Sketch of the hopping model for a titanium-like oxide, 2 nm thick at 300 K: one ion, a row of equal barriers, a uniform field. I wanted to see why backward hops can be dropped from the growth law.

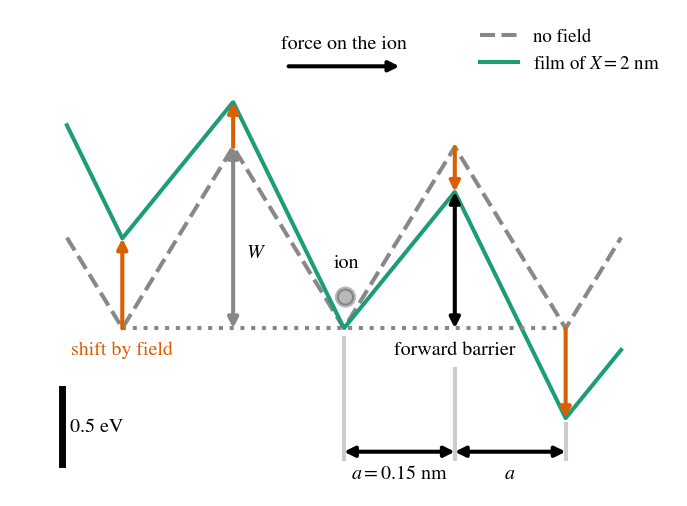

From the middle well, the teal climb to the left is higher than the climb to the right. The excess is the two orange arrows at the barrier tops, laid end to end. Compare that length with the orange arrow at the right-hand well. So the backward/forward ratio depends on the drop from one well to the next, and $W$ cancels.

Quick test. Against the scale bar I read that drop as about 0.6 eV. With $kT=0.026$ eV and equally filled sites,

$$\frac{\text{backward}}{\text{forward}}\approx e^{-0.6/0.026}\approx e^{-23}\approx10^{-10}.$$

Safe to drop.

Does this need the peak to sit midway? Slide every peak by the same amount towards the well on its left. The forward barrier is then lowered less, the backward one raised more, and the sum of the two shifts stays put. Rounding the peaks doesn't matter either: one period to the left, the whole teal landscape repeats, lifted by that same drop. The forward rate feels the barrier's shape; the ratio doesn't.